\section*{Inferring the coupler error of a mesh from its matrix error}

\subsection*{Problem}
Six nominally identical silicon meshes with $N=8$ waveguides have all phase shifters set to zero. Each complex transfer matrix $U$ is compared with the design $U_0$ through
\begin{equation}
\epsilon=\frac{\|U-U_0\|_F}{\sqrt N},\qquad \|A\|_F^2=\mathrm{tr}\,A^\dagger A .
\end{equation}
The $K=6$ readings $\epsilon_j$, made for this exercise and rounded, are 0.071, 0.088, 0.062, 0.079, 0.066 and 0.081. Each has an independent, zero-mean reading error of rms $u=0.002$. Find the rms mixing-angle error $\sigma$ of the couplers and its uncertainty.

\subsection*{Model}
The mesh has $N$ columns of Mach--Zehnder interferometers, acting alternately on the pairs $(1,2),(3,4),\dots$ and $(2,3),(4,5),\dots$, in total $M=N(N-1)/2$. Each interferometer contains two couplers. The mesh is lossless, and its phase shifters are ideal and not adjusted to correct errors. Coupler $k$ acts as $\exp[i(\pi/4+\alpha_k)X_k]$, where $X_k$ has ones at the two off-diagonal positions of its pair and zeros elsewhere. The $\alpha_k$ are independent Gaussian variables of mean zero and variance $\sigma^2$, drawn anew for each chip. We work to first order in $\alpha_k$ and propagate errors linearly.

Differentiating the product of all elements gives
\begin{equation}
U-U_0=i\sum_{k=1}^{2M}\alpha_k L_kX_kR_k ,
\end{equation}
where the unitary matrices $L_k$ and $R_k$ describe the ideal mesh after and up to coupler $k$. Unitary factors preserve the norm, so $\|L_kX_kR_k\|_F^2=2$. Cross terms vanish in the average over chips, leaving $\langle\epsilon^2\rangle=4M\sigma^2/N$, or
\begin{equation}\label{eq:rms}
\sqrt{\langle\epsilon^2\rangle}=\sigma\sqrt{2(N-1)}
\end{equation}
for any phase setting.

\subsection*{Inversion}
Replacing the average in Eq.~\eqref{eq:rms} by the sample mean gives
\begin{equation}\label{eq:est}
\hat\sigma=\sqrt{\frac{Q}{2K(N-1)}},\qquad Q=\sum_{j=1}^K\epsilon_j^2=0.0338.
\end{equation}

\subsection*{Error propagation}
\emph{Sampling.} At zero phases, interferometer $m$ acts as $\exp[i(\pi/2+\gamma_m)X_m]$, where $\gamma_m$ is the sum of its two coupler errors and has variance $2\sigma^2$. Ideally it swaps its two waveguides, and the $N$ columns reverse the waveguide order. Reversal requires all $M$ pairs of paths to cross, so with $M$ crossings each pair crosses once. Each $\gamma_m$ therefore contributes two entries of modulus $|\gamma_m|$ to $U-U_0$, at positions shared with no other interferometer:
\begin{equation}
\epsilon^2=\frac2N\sum_{m=1}^M\gamma_m^2 .
\end{equation}
A Gaussian variable obeys $\mathrm{Var}(\gamma_m^2)=2\langle\gamma_m^2\rangle^2$, so $\epsilon^2$ has relative variance $2/M$, and $Q$ has $2/(KM)$. Taking the square root divides a relative variance by four.

\emph{Readings.} Equation~\eqref{eq:est} gives $\partial\hat\sigma/\partial\epsilon_j=\hat\sigma\epsilon_j/Q$. Summing the squares, the reading errors contribute a relative variance $u^2/Q$.

The two independent contributions add:
\begin{equation}
\left(\frac{\Delta\sigma}{\hat\sigma}\right)^2=\frac{1}{2KM}+\frac{u^2}{Q}.
\end{equation}

\subsection*{Result}
With $M=28$, sampling contributes a relative standard deviation of 5.5\,\% and the readings 1.1\,\%, so
\begin{equation}
\sigma=(0.0201\pm0.0011)\ \mathrm{rad}.
\end{equation}
Sampling dominates: doubling the number of chips would reduce the uncertainty more than removing the reading error would.

The total uncertainty lies close to its sampling floor at the given $u$, and the readings contribute as much as sampling only at $u=\sqrt{Q/(2KM)}=0.010$. The curves show $\Delta\sigma/\hat\sigma$ and its two contributions against $u$ for $N=8$ and $K=6$, with $Q$ held fixed. The curve for twice as many chips, at the same $Q/K$, lies at 3.9\,\% for the given $u$, well below the floor of 5.5\,\% for the original set.

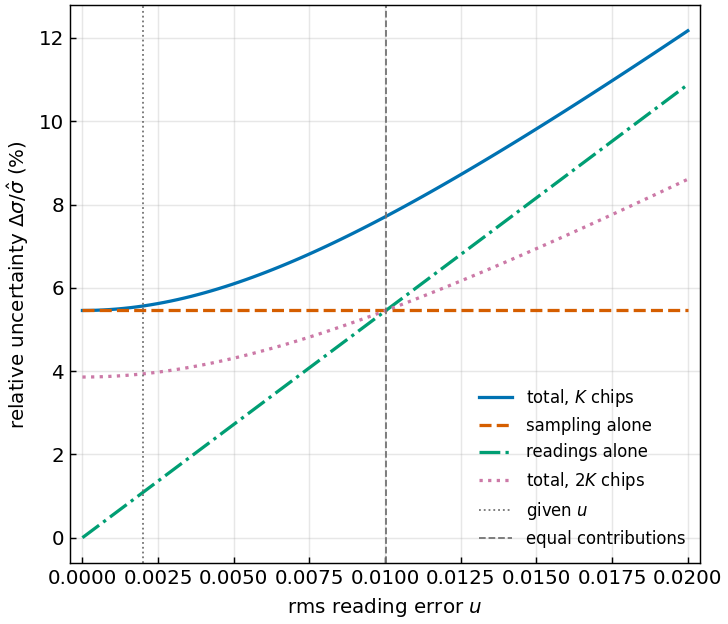

The spread of the readings checks the model. A single $\epsilon$ has relative sampling variance $1/(2M)$, so the predicted standard deviation of a reading is $\sqrt{2\hat\sigma^2/N+u^2}=0.0102$. The sample standard deviation, with divisor $K-1$, is 0.0099.

For a mesh with $N=32$ built from the same couplers, Eq.~\eqref{eq:rms} predicts a first-order rms error of $0.158\pm0.009$.